\section*{Premises and conventions}

An $n$-channel transistor with an a-Si:H channel is held at constant temperature and constant gate voltage $V_G$, with source and drain at the same potential. The electrons that the gate induces have the sheet density $N(t)$ in the band tail, the same everywhere along the channel. Stress begins at $t=0$ with $N(0)=N_0>0$. The model rests on three premises.

\begin{enumerate}
\item Defect creation removes band-tail electrons at the rate
\begin{equation}
\frac{dN}{dt}=-K\,t^{\,b-1}N^{a},\qquad a>1,\quad b>0,\quad K>0,
\label{rate}
\end{equation}
for $t>0$, where $a$, $b$ and $K$ are constants and $N$ is continuous at $t=0$.
\item Each electron removed from the band tail is held by a created defect at the interface with the gate insulator. No other process changes $N$.
\item The total induced charge per area stays at $C_i(V_G-V_{T0})$, where $C_i$ is the insulator capacitance per area and $V_{T0}<V_G$ is the threshold voltage before stress. The threshold voltage $V_T$ at time $t$ is defined by $qN=C_i(V_G-V_T)$, with $q>0$ the elementary charge.
\end{enumerate}

The exponent $a$ is the order of the reaction in the electron density. The factor $t^{b-1}$ makes the rate coefficient depend on the time since stress began. Since $K t^{b-1}N^a$ must have the dimension of $N$ divided by time, $K$ has the dimension $(\text{area})^{a-1}(\text{time})^{-b}$. This dimension changes with $a$, which will matter when $a$ is sent to 1.

\section*{Step 1: a clock that removes the explicit time}

\textbf{Predict.} Equation \eqref{rate} contains $t$ explicitly. Which new time variable $s(t)$ would leave a rate equation with constant coefficients?

\medskip
The requirement is $ds/dt=t^{b-1}$. With $s(0)=0$ this gives
\begin{equation}
s=\int_0^t t'^{\,b-1}\,dt'=\frac{t^{b}}{b}.
\label{clock}
\end{equation}
The integral converges at its lower limit because $b>0$, even when $b<1$ and the integrand grows without bound as $t'\to0$. The function $s(t)$ rises continuously from 0 to infinity, so each time $t\ge0$ corresponds to one value $s\ge0$.

By the chain rule, $dN/dt=(dN/ds)\,t^{b-1}$. Dividing equation \eqref{rate} by $t^{b-1}>0$ leaves
\begin{equation}
\frac{dN}{ds}=-K N^{a},\qquad N(s=0)=N_0 .
\label{auto}
\end{equation}

\textbf{Predict.} The next step divides by a power of $N$. Can $N$ reach zero at a finite $s$ and spoil that division?

\medskip
It cannot. For $a>1$ the function $N^a$ has a continuous derivative $aN^{a-1}$ on $N\ge0$, and setting the function to zero for $N<0$ keeps the derivative continuous. The uniqueness theorem for ordinary differential equations therefore applies: two different solutions of equation \eqref{auto} cannot meet. The constant function $N=0$ is one solution of the differential equation. The solution that starts at $N_0>0$ is another, so it never touches zero.

\section*{Step 2: a variable that grows linearly}

\textbf{Predict.} Try $u=N^{-p}$. Which power $p$ makes $du/ds$ a constant?

\medskip
The chain rule and equation \eqref{auto} give
\begin{equation}
\frac{du}{ds}=-p\,N^{-p-1}\frac{dN}{ds}=pK\,N^{a-1-p}.
\end{equation}
The dependence on $N$ disappears for $p=a-1$, which is positive because $a>1$. Hence
\begin{equation}
u=N^{-(a-1)},\qquad \frac{du}{ds}=(a-1)K .
\end{equation}
Integration from 0 to $s$, with $u(0)=N_0^{-(a-1)}$, yields
\begin{equation}
N^{-(a-1)}=N_0^{-(a-1)}+(a-1)K s .
\label{linear}
\end{equation}
Now multiply by $N_0^{a-1}$ and insert $s=t^b/b$ from equation \eqref{clock}:
\begin{equation}
\left(\frac{N}{N_0}\right)^{-(a-1)}=1+\frac{(a-1)K N_0^{a-1}}{b}\,t^{b}.
\label{almost}
\end{equation}

\section*{Step 3: the stretched hyperbola}

\textbf{Predict.} The second term on the right of equation \eqref{almost} is dimensionless and proportional to $t^b$. How should a time $\tau$ be defined so that this term becomes $(t/\tau)^b$?

\medskip
Matching the coefficients of $t^b$ gives
\begin{equation}
\tau^{-b}=\frac{(a-1)K N_0^{a-1}}{b},\qquad
\tau=\left[\frac{b}{(a-1)K N_0^{a-1}}\right]^{1/b}.
\label{tau}
\end{equation}
Both sides of equation \eqref{almost} are positive. Raising them to the power $-1/(a-1)$ gives the stretched hyperbola
\begin{equation}
\boxed{\;\frac{N(t)}{N_0}=\left[1+\left(\frac{t}{\tau}\right)^{b}\right]^{-1/(a-1)}\;}
\label{hyper}
\end{equation}

The result can be checked by substitution. Write $x=(t/\tau)^b$, so that $dx/dt=b\,t^{b-1}\tau^{-b}$. Differentiating equation \eqref{hyper} gives
\begin{equation}
\frac{dN}{dt}=-\frac{N}{a-1}\,\frac{b\,t^{b-1}\tau^{-b}}{1+x}
=-K t^{b-1}N\,\frac{N_0^{a-1}}{1+x},
\end{equation}
where the last form uses equation \eqref{tau}. Equation \eqref{hyper} also says $N_0^{a-1}/(1+x)=N^{a-1}$. The right-hand side is thus $-Kt^{b-1}N^a$, as equation \eqref{rate} demands, and $N=N_0$ at $t=0$.

At $t=\tau$ the surviving fraction is $2^{-1/(a-1)}$. The meaning of $\tau$ therefore depends on the order: for $a=2$ half of the electrons remain in the band tail at $t=\tau$, and for $a=3$ the fraction is $1/\sqrt2$.

\section*{Step 4: early and late times}

It is useful to collect the initial density and the rate coefficient in
\begin{equation}
\kappa=K N_0^{a-1},\qquad \left(\frac{t}{\tau}\right)^b=\frac{(a-1)\kappa t^b}{b}.
\label{kappa}
\end{equation}
The quantity $\kappa$ has the dimension $(\text{time})^{-b}$ for every $a$.

\textbf{Predict.} At early times, does the fraction of electrons lost depend on the order $a$ if $\kappa$ and $b$ are held fixed?

\medskip
For small $x$, the first-order expansion is $(1+x)^{-1/(a-1)}=1-x/(a-1)+O(x^2)$. With equation \eqref{kappa} the factor $a-1$ cancels:
\begin{equation}
1-\frac{N}{N_0}=\frac{\kappa t^b}{b}+O(t^{2b})\qquad (t\to0).
\label{early}
\end{equation}
The leading loss is the same for every order at fixed $\kappa$ and $b$. The order appears in the terms that follow.

\textbf{Predict.} At late times, does the remaining density still reveal its initial value?

\medskip
As $t\to\infty$ the second term of equation \eqref{linear} grows without bound while the first stays constant. The ratio of $N$ to the following expression therefore tends to 1:
\begin{equation}
N\sim\left[\frac{b}{(a-1)K}\right]^{1/(a-1)}t^{-b/(a-1)}\qquad(t\to\infty).
\end{equation}
The initial density has dropped out. The passage between the two regimes follows from the logarithmic slope of equation \eqref{hyper},
\begin{equation}
\frac{d\ln N}{d\ln t}=-\frac{b}{a-1}\,\frac{(t/\tau)^b}{1+(t/\tau)^b}.
\end{equation}
This slope starts at zero, reaches half of its final value at $t=\tau$, and tends to $-b/(a-1)$.

\section*{Step 5: the limit of order one}

\textbf{Predict.} Suppose $a\to1$ in equation \eqref{hyper}. Should $\tau$ be held fixed, or $\kappa$?

\medskip
If $\tau$ were fixed, the bracket at any $t>0$ would be a fixed number above 1, raised to a power that tends to $-\infty$. The fraction would then vanish at every $t>0$. By equation \eqref{kappa}, this limit corresponds to a rate coefficient $\kappa=b\,\tau^{-b}/(a-1)$ that grows without bound.

The limit that keeps the reaction rate finite holds $\kappa$ fixed. Let $\varepsilon=a-1$ and $y=\kappa t^b/b$. Then
\begin{equation}
\ln\frac{N}{N_0}=-\frac{\ln(1+\varepsilon y)}{\varepsilon}.
\label{logform}
\end{equation}
The derivative of $\ln(1+z)$ at $z=0$ equals 1, so $\ln(1+\varepsilon y)/\varepsilon\to y$ as $\varepsilon\to0$. Hence
\begin{equation}
\lim_{a\to1}\frac{N}{N_0}=\exp\left(-\frac{\kappa t^b}{b}\right)
=\exp\left[-\left(\frac{t}{\tau_1}\right)^b\right],\qquad
\tau_1=\left(\frac{b}{\kappa}\right)^{1/b}.
\label{stretched}
\end{equation}
This is the stretched exponential. It solves equation \eqref{rate} with $a=1$, for which $\kappa=K$. The two time constants are related by $\tau=\tau_1(a-1)^{-1/b}$, so $\tau$ diverges in this limit while $\tau_1$ stays finite.

\textbf{Predict.} At equal $\kappa$, $b$ and $t>0$, which law leaves more electrons in the band tail?

\medskip
For $z>0$ the inequality $\ln(1+z)<z$ holds. With $z=\varepsilon y$, equation \eqref{logform} gives $\ln(N/N_0)>-y$. The stretched hyperbola therefore lies above the stretched exponential at every $t>0$. The reason is visible in equation \eqref{rate}: the relative loss rate is $\kappa t^{b-1}(N/N_0)^{a-1}$, and for $a>1$ it is reduced as $N$ falls.

\section*{Step 6: from electron density to threshold shift}

At $t=0$ the definition of the threshold voltage gives $qN_0=C_i(V_G-V_{T0})$. At time $t$ it gives $qN=C_i(V_G-V_T)$. Subtracting the second relation from the first yields
\begin{equation}
\Delta V_T=V_T-V_{T0}=\frac{q(N_0-N)}{C_i}.
\end{equation}
The density $N_0-N$ is that of the electrons held in created defects. Division by $V_G-V_{T0}=qN_0/C_i$ and use of equation \eqref{hyper} give
\begin{equation}
\Delta V_T=(V_G-V_{T0})\left\{1-\left[1+\left(\frac{t}{\tau}\right)^b\right]^{-1/(a-1)}\right\}.
\label{shift}
\end{equation}
The shift is positive, rises with time and tends to $V_G-V_{T0}$.

\textbf{Predict.} The initial overdrive $V_G-V_{T0}$ stands in front of the braces. Does it also enter inside them?

\medskip
It does, through $\tau$. Since $N_0\propto V_G-V_{T0}$ at fixed $C_i$, equation \eqref{tau} gives, at fixed $K$,
\begin{equation}
\tau\propto(V_G-V_{T0})^{-(a-1)/b}.
\label{bias}
\end{equation}
A larger overdrive shortens $\tau$. The early shift follows from equation \eqref{early}: it is $(V_G-V_{T0})\kappa t^b/b$ to leading order. Because $\kappa\propto(V_G-V_{T0})^{a-1}$, this early shift grows as $(V_G-V_{T0})^a$ at a given time.

The time $t_f$ at which the shift has reached a fraction $f$ of the initial overdrive, with $0<f<1$, follows by setting $N/N_0=1-f$ in equation \eqref{hyper} and solving for $t$:
\begin{equation}
t_f=\tau\left[(1-f)^{-(a-1)}-1\right]^{1/b}.
\label{tf}
\end{equation}

\section*{Numerical illustration}

Consider a model a-Si:H transistor at 360 K with $a=3$ and $b=$ 0.6. The initial overdrive is 20 V. The gate insulator has an assumed relative permittivity $\epsilon_r$ of 7 and an assumed thickness $d$ of 300 nm. With $C_i=\epsilon_r\epsilon_0/d$, the initial sheet density $N_0=C_i(V_G-V_{T0})/q$ is 0.0258 electrons per nm$^2$.

The rate coefficient is written as $K=\theta^{-b}N_r^{-(a-1)}$, which has the required dimension. At the stated temperature the model takes an assumed time $\theta$ of 100000 s and an assumed reference density $N_r$ of 0.02 per nm$^2$. Insertion in equation \eqref{tau} gives
\begin{equation}
\tau=\theta\left(\frac{b}{a-1}\right)^{1/b}\left(\frac{N_r}{N_0}\right)^{(a-1)/b}.
\end{equation}

\textbf{Predict.} For $a=3$, which power of $1+(t/\tau)^b$ gives the surviving fraction?

\medskip
The power is $-1/2$. The time constant is 5760 s. After 10000 s of stress, $(t/\tau)^b$ is 1.39, the surviving fraction is 0.647, and equation \eqref{shift} gives a threshold shift of 7.07 V. The same calculation at four stress times gives the following values. The last column is the stretched exponential of equation \eqref{stretched} with the same $\kappa$ and $b$.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $N/N_0$, $a=3$ & $\Delta V_T$ (V), $a=3$ & $N/N_0$, $a\to1$\\
\hline
100 & 0.959 & 0.824 & 0.957\\
1000 & 0.861 & 2.78 & 0.840\\
10000 & 0.647 & 7.07 & 0.499\\
100000 & 0.391 & 12.2 & 0.0626\\
\hline
\end{tabular}
\end{center}

In each row the hyperbola leaves the larger fraction in the band tail, as the inequality of Step 5 requires.

Step 5 is illustrated by the surviving fraction $N/N_0$ plotted against stress time for $a=3$, $a=2$ and the limit $a\to1$, with $b=$ 0.6 and $\tau_1=$ 1.83 × 10⁴ s held fixed, so that $\kappa$ is the same for all three. The curves nearly coincide at early times and then separate: the higher the order, the more electrons remain in the band tail.

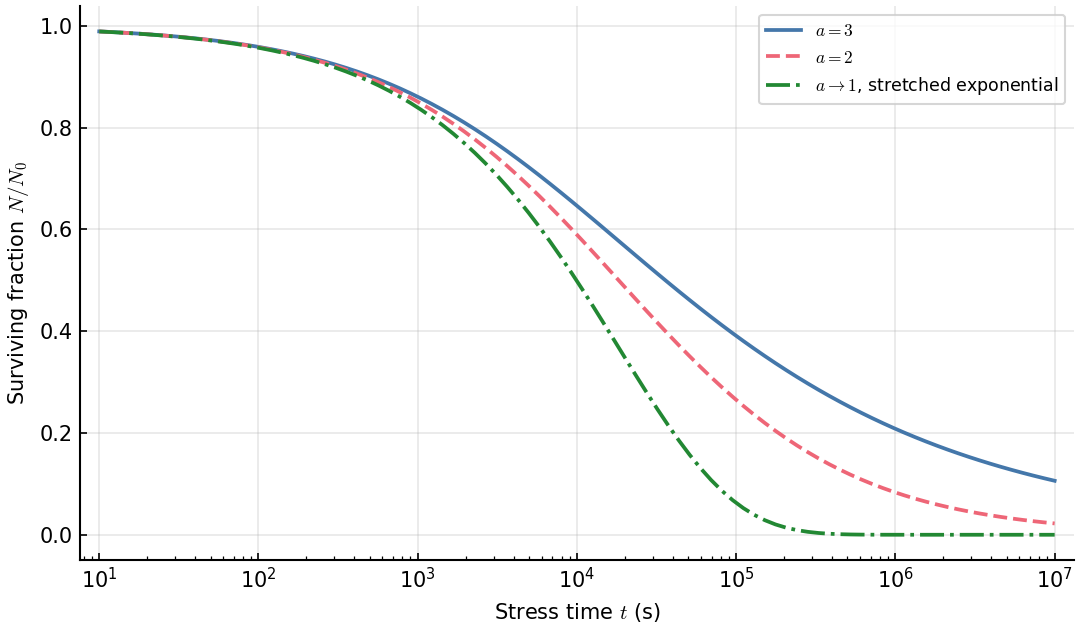

\textbf{Predict.} By what factor must $\tau$ be multiplied to reach a shift of half the initial overdrive?

\medskip
Equation \eqref{tf} with $f=1/2$ and $a=3$ gives the factor $3^{1/b}$, which is 6.24. The model transistor reaches this shift after 3.59 × 10⁴ s. If the initial overdrive were doubled at the same $K$, equation \eqref{bias} would divide $\tau$ by $2^{2/b}$, which is 10.1, and the new time constant would be 572 s.